Non-quantised geometric phase around an intersection lifted by spin-orbit coupling

Model and conventions

Consider a model point defect of trigonal symmetry C₃ᵥ in a semiconductor, with one unpaired electron in an orbital doublet E. The real orbitals are |a⟩ and |b⟩. A doubly degenerate distortion has the coordinates X = ρ cos φ and Y = ρ sin φ, and a change of φ at fixed ρ is a pseudorotation. To first order in the distortion, and with the signs of X and Y chosen to suit, the Jahn-Teller coupling in the basis |a⟩, |b⟩ is

H_JT = k [[X, Y], [Y, −X]], k > 0.

The spin-orbit operator is a sum of products of an orbital operator and a spin component. Each orbital operator is Hermitian and odd under time reversal. In real orbitals it is therefore an imaginary antisymmetric 2 × 2 matrix, a multiple of [[0, −i], [i, 0]]. This matrix belongs to the representation A₂, so symmetry pairs it with the spin component along the trigonal axis. At the undistorted geometry the coupling is thus ζ s [[0, −i], [i, 0]], where s = ±1 labels spin up and down along that axis. Take ζ > 0 and neglect the dependence of the spin-orbit coupling on the distortion.

In the complex orbitals |±⟩ = (|a⟩ ± i|b⟩)/√2 the sum of both couplings becomes, for each s,

H = kρ (cos φ σ_x + sin φ σ_y) + D σ_z, D = sζ.

The Pauli matrices act on the orbitals |+⟩ and |−⟩. Since H² = D² + k²ρ², the electronic energies are ±E, with

E(ρ) = √(D² + k²ρ²).

At ρ = 0 the two sheets are 2|D| apart: the intersection present at D = 0 is lifted.

For a normalised state |n⟩ the connection is A = i⟨n|∇n⟩, with ∇ acting on X and Y. The curvature is F = ∂_X A_Y − ∂_Y A_X. Slow transport round a closed loop multiplies the state by exp(iγ), besides the dynamical factor, and γ = ∮ A·dQ with Q = (X, Y). Loops run towards increasing φ. A phase γ is defined up to multiples of 2π, and the sign ≡ denotes equality up to such a multiple.

Result

For the lower sheet and D ≠ 0,

F = k²D / [2(D² + k²ρ²)^(3/2)],
γ(ρ) = π [sgn D − D/E(ρ)] ≡ π [1 − D/E(ρ)].

The upper sheet has the opposite curvature and phase. So do the two Kramers partners on one sheet, which differ in the sign of D.

First derivation: curvature from the coupling between the sheets

Differentiating the connection gives

F = i(⟨∂_X n|∂_Y n⟩ − ⟨∂_Y n|∂_X n⟩).

Insert the complete set formed by |n⟩ and the other state |m⟩. Normalisation makes ⟨n|∂_X n⟩ and ⟨n|∂_Y n⟩ imaginary, so the contributions of |n⟩ to the two terms are equal and cancel. For the other state, differentiate H|n⟩ = E_n|n⟩ and project on ⟨m|:

⟨m|∂_Y n⟩ = ⟨m|∂_Y H|n⟩ / (E_n − E_m).

The same relation holds for X. Hence

F = i [⟨n|∂_X H|m⟩⟨m|∂_Y H|n⟩ − ⟨n|∂_Y H|m⟩⟨m|∂_X H|n⟩] / (E_n − E_m)².

The operator |m⟩⟨m| may now be replaced by the unit operator, because the added term with |n⟩⟨n| is a product of two expectation values and cancels in the difference. The numerator becomes the expectation value of a commutator. Here ∂_X H = kσ_x, ∂_Y H = kσ_y and (E_n − E_m)² = 4E², so

F = i k² ⟨n|[σ_x, σ_y]|n⟩ / (4E²) = −k² ⟨n|σ_z|n⟩ / (2E²).

By the Hellmann-Feynman theorem, ⟨n|σ_z|n⟩ = ∂E_n/∂D. On the lower sheet E_n = −E, and this derivative is −D/E. Therefore

F = k²D / (2E³).

On the upper sheet ⟨n|σ_z|n⟩ = +D/E, which reverses the sign.

To pass from the curvature to the phase, Stokes' theorem needs a state that is smooth throughout the disc. For D > 0 such a lower state is

|n⟩ = (k(X − iY), −(E + D)) / √[2E(E + D)].

For D < 0 one may take

|n⟩ = (E − D, −k(X + iY)) / √[2E(E − D)].

In each case the denominator is nonzero everywhere in the disc. Substitution in (H + E)|n⟩ = 0 confirms both vectors, since E² − D² = k²ρ². The phase is then the flux through the disc:

γ(ρ) = ∫₀^ρ 2πr k²D / [2(D² + k²r²)^(3/2)] dr
= πD [−1/√(D² + k²r²)]₀^ρ
= π [D/|D| − D/E(ρ)].

This is the stated result. For D > 0 it is π(1 − D/E). For D < 0 it is −π(1 − |D|/E), which differs from π(1 − D/E) by −2π.

Second derivation: solution of the rotating problem

Now let the nuclei move on the circle at a constant rate, φ = ωt with ω > 0, and solve the time-dependent Schrödinger equation. This route finds the phase first and uses neither the connection nor the eigenvectors above.

Let U(φ) = exp(−iφσ_z/2). It rotates σ_x into cos φ σ_x + sin φ σ_y and leaves σ_z unchanged, so H(φ) = U(φ) H(0) U†(φ). Write the electronic state as ψ(t) = U(ωt) χ(t). Then

iħ dχ/dt = H′χ, H′ = H(0) − iħ U† dU/dt.

Since dU/dt = −(iω/2)σ_z U, the second term is −(ħω/2)σ_z. Thus

H′ = kρ σ_x + (D − ħω/2) σ_z,

which does not depend on time. Its lower eigenvalue is −W, with

W = √[k²ρ² + (D − ħω/2)²].

Start in the corresponding eigenvector χ₀. After one turn, T = 2π/ω and U(2π) = exp(−iπσ_z) = −1. The state is therefore

ψ(T) = −exp(iWT/ħ) χ₀ = exp[i(π + WT/ħ)] ψ(0).

The dynamical phase of the lower sheet is −(1/ħ)∫₀ᵀ(−E) dt = ET/ħ. What remains is

γ_ω = π + (W − E)T/ħ = π + 2π(W − E)/(ħω).

From W² − E² = −Dħω + (ħω)²/4 it follows that

γ_ω = π + 2π(−D + ħω/4)/(W + E).

As ω → 0, W → E, and

γ = π − πD/E = π(1 − D/E).

It remains to identify the transported state. As ω → 0, H′ tends to H(0), whose two levels are separated by 2E > 0. With a suitable phase, χ₀ therefore tends to the lower eigenvector of H(0). Time evolution is unitary and preserves the distance between two solutions. The solution that starts in the lower eigenvector of H(0) thus acquires the same phase factor in the limit.

For the upper sheet the eigenvalue of H′ is +W and the dynamical phase is −ET/ħ. The remainder is π − 2π(W − E)/(ħω), which tends to π(1 + D/E) ≡ −π(1 − D/E).

The curvature follows as phase per area. A turn by a fixed angle α changes H by the constant unitary operator U(α), so congruent loops that differ by such a turn have equal phases, and F depends on ρ alone. Join the circles of radii ρ and ρ + dρ by a radial line that is traversed outwards and back. Its two contributions cancel, and the ring between the circles has the phase dγ. Its area is 2πρ dρ, so on the lower sheet

F = (1/2πρ) dγ/dρ = (1/2πρ) · πDk²ρ/E³ = k²D/(2E³).

The undetermined multiple of 2π in γ is constant along a continuous choice of the phase and drops out of the derivative.

What each route assumes

Both routes assume the two-orbital model: coupling linear in the distortion, a spin-orbit term independent of it, a conserved spin label s and D ≠ 0. Both describe adiabatic transport on one sheet.

The first route assumes in addition that H is differentiable, that the sheets are separated at each point of the disc, and that the state can be chosen smooth there. It uses no rotational symmetry until the flux integral is evaluated, and its commutator formula is local.

The second route assumes a circular path, a constant rate of turning and the rotational symmetry of H. It needs a gap on the circle to reach the adiabatic phase. To obtain the curvature it also needs the phase on neighbouring circles. It does not need a smooth state in the disc.

Kramers partners and the limit of vanishing spin-orbit coupling

Let Θ be time reversal. It maps a state of spin s at the distortion (X, Y) to a state of spin −s at the same distortion and energy. Since Θ is antiunitary,

⟨Θn|∇Θn⟩ = ⟨n|∇n⟩* = −⟨n|∇n⟩,

and the connection changes sign. The matrix elements ⟨n|∇Θn⟩ vanish because the two spins are orthogonal. Transport therefore acts on the Kramers pair as the diagonal matrix with the entries exp(iγ) and exp(−iγ).

The total flux through the plane is the limit ρ → ∞ of γ in the smooth choice, which is π sgn D. The circle of radius ρ leaves the fraction |D|/E(ρ) of it outside. At fixed ρ > 0 this fraction vanishes as D → 0, so γ → ±π. Both signs give exp(iγ) = −1, the sign change around a conical intersection. At fixed D ≠ 0, by contrast, γ → 0 as ρ → 0.

With q = kρ/ζ the phase and curvature take these values:

q = kρ/ζ | |γ|/π | F(ρ)/F(0)
1 | 0.293 | 0.354
2 | 0.553 | 0.0894
4 | 0.757 | 0.0143
8 | 0.876 | 0.00191

Half of the total flux lies within q = √3, where E = 2ζ.

Phase and levels of the pseudorotation

Add the elastic energy Kρ²/2 to the lower sheet. The potential V = Kρ²/2 − E(ρ) has the slope ρ(K − k²/E). For ζ < k²/K it has a circular trough at the radius ρ₀ where

E(ρ₀) = E₀ = k²/K, ρ₀ = √(E₀² − ζ²)/k.

The phase along the trough is therefore ±π(1 − ζK/k²).

For the model defect take the assumed values k = 0.8 eV/Å, K = 8 eV/Å² and ζ = 20 meV. Then E₀ = 80 meV and ρ₀ = 0.0968 Å. The phase is ±0.750π. The magnitude of the curvature is 800 Å⁻² at the centre and 12.5 Å⁻² in the trough. Half of the total flux lies within a radius of 0.0433 Å, inside the trough.

The loop radius ρ runs along the horizontal axis, and the curves give |γ|/π in the smooth choice for three values of ζ at fixed k = 0.8 eV/Å. Every curve starts from zero, but the smaller ζ is, the closer to the centre the phase rises towards π. The vertical line marks the trough radius ρ₀ for ζ = 20 meV, where the phase is still clearly below π.

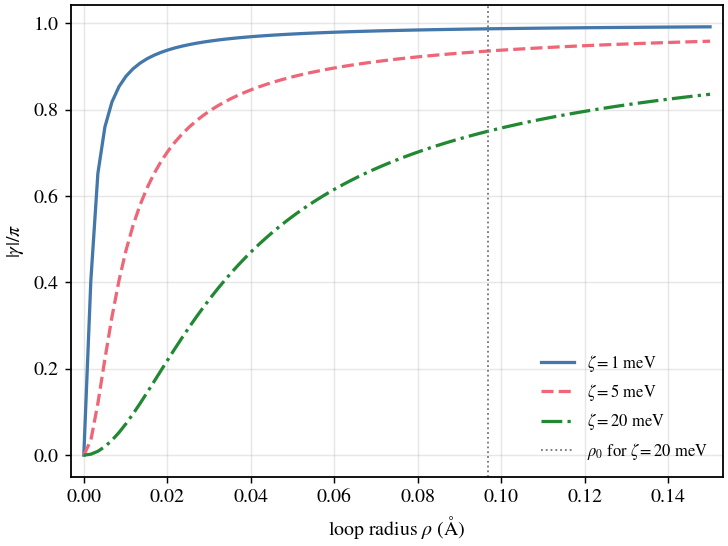

Hold the radius at ρ₀ and let M be the mass of the distortion coordinate. With B = ħ²/(2Mρ₀²), projection of the kinetic energy on the lower state replaces −i∂/∂φ by −i∂/∂φ − A_φ. The first of the smooth states given above is single-valued on the circle for either sign of D and has the constant component A_φ = (1 − D/E₀)/2. Apart from a term common to all levels, the energies are

ε_m = B [m − (1 − D/E₀)/2]², m = 0, ±1, ±2, …

The substitutions D → −D and m → 1 − m leave ε_m unchanged, as Kramers degeneracy requires. For D = ζ the levels m = 0 and m = 1 are separated by

ε₁ − ε₀ = Bζ/E₀.

They coincide at ζ = 0, where the phase is π. In the model defect their separation is 0.250 B, the spectral trace of a phase that differs from π.